\section*{Cubic autocatalysis in a membrane-fed gel disc: when are there three steady states?}

\subsection*{Premises and balances}

I take a gel disc of thickness $L$, sealed at its rim and on one face. The other face touches a membrane, behind which a stirred reservoir is held at concentrations $a_0>0$ of A and $b_0\ge 0$ of B. My premises are:
\begin{itemize}
\item The one reaction is $\mathrm{A}+2\mathrm{B}\to 3\mathrm{B}$, irreversible and isothermal. Each event consumes one A and makes one B net, at the rate $k a b^2$ per unit volume. B does not decay.
\item The concentrations $a$ and $b$ are uniform throughout the disc.
\item The membrane stores nothing and has the same permeability $P$ for A and B. The partition coefficients are one, so the fluxes into the disc per unit area are $P(a_0-a)$ and $P(b_0-b)$.
\end{itemize}

For a disc of face area $S$, the amount of A is $SLa$. It changes by the membrane flux times $S$ and by the reaction rate times $SL$. Dividing by $SL$, and doing the same for B, I get
\begin{equation}
\frac{da}{dt}=\frac{a_0-a}{t_{\rm ex}}-kab^2,\qquad
\frac{db}{dt}=\frac{b_0-b}{t_{\rm ex}}+kab^2,\qquad
t_{\rm ex}=\frac{L}{P}.
\label{eq:balance}
\end{equation}
These are the balances of a stirred flow reactor with the exchange time $t_{\rm ex}$ in place of the residence time.

I scale with
\begin{equation}
\alpha=\frac{a}{a_0},\quad \beta=\frac{b}{a_0},\quad \beta_0=\frac{b_0}{a_0},\quad
\theta=\frac{t}{t_{\rm ex}},\quad \tau=k a_0^2 t_{\rm ex}.
\end{equation}
Multiplying \eqref{eq:balance} by $t_{\rm ex}/a_0$ gives
\begin{equation}
\frac{d\alpha}{d\theta}=1-\alpha-\tau\alpha\beta^2,\qquad
\frac{d\beta}{d\theta}=\beta_0-\beta+\tau\alpha\beta^2 .
\label{eq:scaled}
\end{equation}

\subsection*{One equation for the steady states}

Adding the two equations removes the reaction term. With $\sigma=\alpha+\beta$,
\begin{equation}
\frac{d\sigma}{d\theta}=1+\beta_0-\sigma .
\label{eq:sum}
\end{equation}
Every steady state therefore has $\beta=1+\beta_0-\alpha$. Putting this into the first equation of \eqref{eq:scaled}, I find
\begin{equation}
\frac{1-\alpha}{\tau}=\alpha\,(1+\beta_0-\alpha)^2 .
\label{eq:steady}
\end{equation}

I first take $\beta_0>0$. At $\alpha=0$ the left side is $1/\tau$ and the right side is zero, so $\alpha=0$ is no solution. At $\alpha=1$ the left side is zero and the right side is $\beta_0^2>0$. For $\alpha>1$ the left side is negative and the right side is not. All solutions with $\alpha\ge0$ thus lie in $0<\alpha<1$, where $\beta>\beta_0>0$. There I can solve for $\tau$:
\begin{equation}
\tau=T(\alpha)\equiv\frac{1-\alpha}{\alpha(1+\beta_0-\alpha)^2}.
\label{eq:T}
\end{equation}
Counting steady states now means counting how often $T$ takes the value $\tau$ on $(0,1)$.

\subsection*{Folds}

Logarithmic differentiation of \eqref{eq:T} gives
\begin{equation}
\frac{T'}{T}=-\frac{1}{1-\alpha}-\frac1\alpha+\frac{2}{1+\beta_0-\alpha}
=\frac{2\alpha(1-\alpha)-(1+\beta_0-\alpha)}{\alpha(1-\alpha)(1+\beta_0-\alpha)} .
\end{equation}
Multiplying by $T$ and collecting powers of $\alpha$ in the numerator,
\begin{equation}
T'(\alpha)=-\frac{Q(\alpha)}{\alpha^2(1+\beta_0-\alpha)^3},\qquad
Q(\alpha)=2\alpha^2-3\alpha+1+\beta_0 .
\label{eq:Tprime}
\end{equation}
The denominator is positive on $(0,1)$, so the sign of $T'$ is opposite to that of $Q$. The discriminant of $Q$ is $9-8(1+\beta_0)=1-8\beta_0$, and its roots are
\begin{equation}
\alpha_\pm=\frac{3\pm s}{4},\qquad s=\sqrt{1-8\beta_0}.
\label{eq:folds}
\end{equation}

\textbf{Case $0<\beta_0<1/8$.} Here $0<s<1$, hence $1/2<\alpha_-<3/4<\alpha_+<1$. Both roots are simple and lie in the admissible interval. $T$ falls on $(0,\alpha_-)$, rises on $(\alpha_-,\alpha_+)$ and falls again on $(\alpha_+,1)$. It tends to $+\infty$ as $\alpha\to0$ and to zero as $\alpha\to1$. So $\alpha_-$ is a local minimum, $\alpha_+$ is a local maximum, and with $\tau_\pm=T(\alpha_\pm)$ there are three steady states if and only if
\begin{equation}
\tau_-<\tau<\tau_+ .
\label{eq:window}
\end{equation}
At either end two of the three merge. Outside the closed window there is one.

\textbf{Case $\beta_0\ge1/8$.} Now $Q\ge0$, with at most one zero, so $T$ falls strictly from $+\infty$ to zero. Each $\tau>0$ has exactly one steady state.

\subsection*{Fold values of $\tau$}

At a fold, $Q=0$ means $1+\beta_0-\alpha=2\alpha(1-\alpha)$. Inserting this into \eqref{eq:T},
\begin{equation}
\tau_\pm=\frac{1}{4\alpha_\pm^3(1-\alpha_\pm)} .
\end{equation}
Since $1-\alpha_\pm=(1\mp s)/4$, this becomes
\begin{equation}
\tau_\pm=\frac{64}{(3\pm s)^3(1\mp s)} ,
\label{eq:taufold}
\end{equation}
and expanding the product gives
\begin{equation}
\frac{1}{\tau_\pm}=\frac{27-18s^2\mp8s^3-s^4}{64}.
\label{eq:inverse}
\end{equation}
The even powers cancel in the difference:
\begin{equation}
\frac1{\tau_-}-\frac1{\tau_+}=\frac{s^3}{4}=\frac{(1-8\beta_0)^{3/2}}{4}.
\label{eq:width}
\end{equation}
This is positive for $\beta_0<1/8$, which confirms $\tau_-<\tau_+$.

\subsection*{Stability}

For hysteresis I need to know which states the disc can hold. I use $\alpha$ and $\sigma$ as variables. By \eqref{eq:sum}, $d\sigma/d\theta$ does not depend on $\alpha$, so the Jacobian is triangular. One eigenvalue is $-1$. The other is $\lambda=F'(\alpha)$, where
\begin{equation}
F(\alpha)=1-\alpha-\tau\alpha(1+\beta_0-\alpha)^2
=\alpha(1+\beta_0-\alpha)^2\,[T(\alpha)-\tau].
\label{eq:F}
\end{equation}
When I differentiate the product at a steady state, the term containing $T-\tau$ vanishes, which leaves
\begin{equation}
\lambda=\alpha(1+\beta_0-\alpha)^2\,T'(\alpha)
=-1-\tau\beta^2+2\tau\alpha\beta .
\label{eq:lambda}
\end{equation}
The outer states have $T'<0$ and are stable nodes, or degenerate nodes if $\lambda=-1$. The middle state has $T'>0$ and is a saddle. At a fold $\lambda=0$.

\subsection*{The hysteresis loop}

I keep $a_0$ and $b_0$ fixed and change $t_{\rm ex}$ in small steps, waiting for a steady state after each. Once $\sigma=1+\beta_0$, equation \eqref{eq:sum} keeps it there at every later step, and $\alpha$ obeys $d\alpha/d\theta=F(\alpha)$.

Starting at small $\tau$, the disc is on the branch $\alpha>\alpha_+$. It follows this branch as $\tau$ rises, as long as each step leaves $\alpha$ above the middle state. Just beyond $\tau_+$ one steady state is left, at $\alpha<\alpha_-$. Above it $T<\tau$, so $F<0$, and $\alpha$ falls to it: the disc ignites. On the way back the disc stays on the branch $\alpha<\alpha_-$ down to $\tau_-$. Just below $\tau_-$ the remaining state lies at $\alpha>\alpha_+$, and $F>0$ everywhere beneath it, so $\alpha$ climbs to it: the disc goes out.

The landing points follow from the cubic. Dividing \eqref{eq:steady} by nothing but moving all terms to one side, I have
\begin{equation}
\alpha^3-2(1+\beta_0)\alpha^2+\left[(1+\beta_0)^2+\frac1\tau\right]\alpha-\frac1\tau=0 .
\label{eq:cubic}
\end{equation}
Its roots add up to $2(1+\beta_0)$. At $\tau_\pm$ the root $\alpha_\pm$ is double, so the third root is
\begin{equation}
\alpha_\pm^{\rm land}=2(1+\beta_0)-2\alpha_\pm=\frac{(3\pm s)(1\mp s)}{4},
\label{eq:land}
\end{equation}
where I used $\beta_0=(1-s^2)/8$. These are the limits of the landing points as $\tau$ passes the fold by a vanishing amount.

\subsection*{The feed without B}

The lower limit $\beta_0=0$ needs its own treatment, because \eqref{eq:steady} then factorises:
\begin{equation}
(1-\alpha)\,[\,1-\tau\alpha(1-\alpha)\,]=0 .
\end{equation}
The state $\alpha=1$ exists for every $\tau$. The bracket adds two states for $\tau>4$, since $\alpha(1-\alpha)$ has the maximum $1/4$ at $\alpha=1/2$. There is multiplicity, but at $\alpha=1$, $\beta=0$ equation \eqref{eq:lambda} gives $\lambda=-1$ for every $\tau$. This state never loses stability, and no increase of $\tau$ ignites the disc. The root $\alpha_+=1$ of $Q$ is not a fold here. In agreement with this, \eqref{eq:taufold} gives $\tau_+\to\infty$ and $\tau_-\to4$ as $\beta_0\to0$.

The criterion therefore reads: three steady states occur for some $\tau$ if and only if $0\le\beta_0<1/8$, and a closed hysteresis loop with both jumps at finite $\tau$ requires
\begin{equation}
0<\beta_0<\frac18 .
\label{eq:criterion}
\end{equation}

\subsection*{The cusp}

At $\beta_0=1/8$ I have $s=0$, and the folds meet at
\begin{equation}
\alpha_c=\frac34,\qquad \tau_c=\frac{64}{27}.
\label{eq:cusp}
\end{equation}
With these parameters the cubic \eqref{eq:cubic} is a perfect cube,
\begin{equation}
\alpha\left(\frac98-\alpha\right)^2-\frac{27}{64}(1-\alpha)=\left(\alpha-\frac34\right)^3 ,
\end{equation}
so all three steady states coincide. To see the shape of the boundary I put $s^2=1-8\beta_0$ into \eqref{eq:inverse}. Both fold curves $1/\tau_\pm$ reach the point with the same slope $9/4$ with respect to $\beta_0$, because their difference \eqref{eq:width} vanishes as the power $3/2$ of $1-8\beta_0$. Two branches that end at one point with a common tangent and a separation of this power form a cusp.

The extinction fold $1/\tau_-$ lies above the ignition fold $1/\tau_+$ until they meet at the cusp, as the plot of both against $\beta_0$ shows. Between the curves there are three steady states, and this range of $1/\tau$ narrows steadily as $\beta_0$ rises to $1/8$.

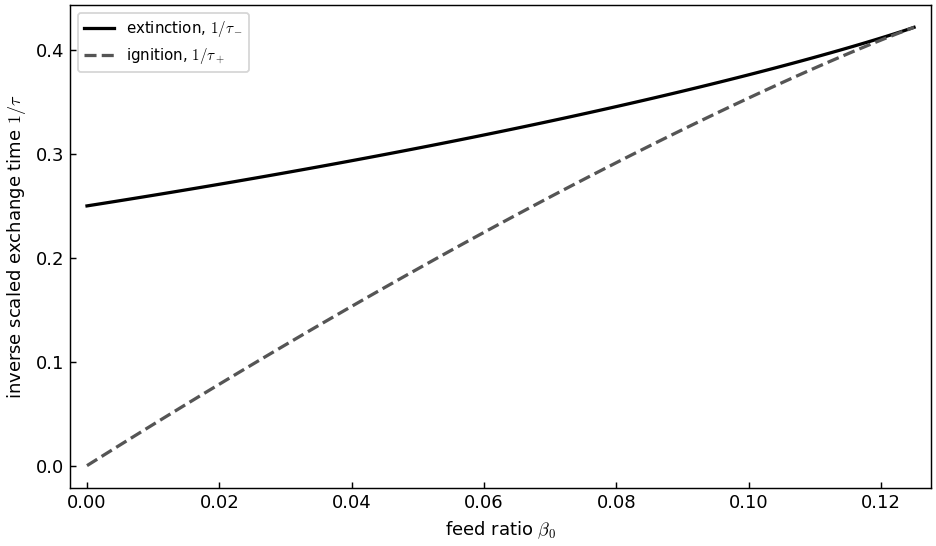

\subsection*{A bound on the variation across the disc}

Uniformity was a premise, and for steady profiles I can bound the departure from it. Let $z$ run from the membrane face at $z=0$ to the sealed face at $z=L$, and let A and B have the same diffusion coefficient $D$ in the gel. Then
\begin{equation}
D\,\frac{d^2a}{dz^2}=kab^2\ge0,\qquad
\left.\frac{da}{dz}\right|_{L}=0,\qquad
-D\left.\frac{da}{dz}\right|_{0}=P\,[a_0-a(0)]\le Pa_0 .
\end{equation}
The slope rises with $z$ and ends at zero, so its magnitude is largest at the membrane. Integrating over the thickness,
\begin{equation}
0\le a(0)-a(L)\le \frac{PL}{D}\,a_0=\frac{L^2}{D\,t_{\rm ex}}\,a_0 .
\label{eq:bound}
\end{equation}
The sum $a+b$ has zero second derivative and zero slope at $z=L$, so it is constant, and $b$ varies by the same amount in the opposite sense.

\subsection*{Numerical illustration}

I take a model disc with $L=$ 0.2 mm and a reservoir with $a_0=$ 1 mol\,m$^{-3}$ and $b_0=$ 0.05 mol\,m$^{-3}$. The assumed parameters are a permeability $P=$ 0.1 $\mu$m\,s$^{-1}$, a rate constant $k=$ 0.002 m$^6$\,mol$^{-2}$\,s$^{-1}$ and a diffusion coefficient $D=$ 1000 $\mu$m$^2$\,s$^{-1}$.

These give $t_{\rm ex}=$ 2000 s, $\tau=$ 4 and $\beta_0=$ 0.0500. The last value satisfies \eqref{eq:criterion}, with $s=$ 0.775. From \eqref{eq:folds} and \eqref{eq:taufold}, using $t_\pm=\tau_\pm/(ka_0^2)$:

\begin{center}
\begin{tabular}{lcccc}
Fold & $\alpha_\pm$ & $\tau_\pm$ & $t_\pm$ (s) & $\alpha_\pm^{\rm land}$\\
\hline
ignition ($+$) & 0.944 & 5.28 & 2640 & 0.213\\
extinction ($-$) & 0.556 & 3.27 & 1640 & 0.987\\
\end{tabular}
\end{center}

The chosen exchange time lies between the two fold times. Solving \eqref{eq:steady} there, with $\lambda$ from \eqref{eq:lambda}, I obtain three states:

\begin{center}
\begin{tabular}{lccc}
State & $\alpha$ & $\beta$ & $\lambda$\\
\hline
ignited, stable & 0.318 & 0.732 & −1.28\\
middle, saddle & 0.800 & 0.250 & 0.350\\
unignited, stable & 0.982 & 0.0683 & −0.482\\
\end{tabular}
\end{center}

For every $t_{\rm ex}\ge t_-$, the bound \eqref{eq:bound} limits the steady variation across the disc to 2.4 per cent of $a_0$. If I raise $b_0$ to $a_0/8=$ 0.125 mol\,m$^{-3}$ at the same $a_0$, the loop closes at the cusp, at $t_{\rm ex}=$ 1190 s.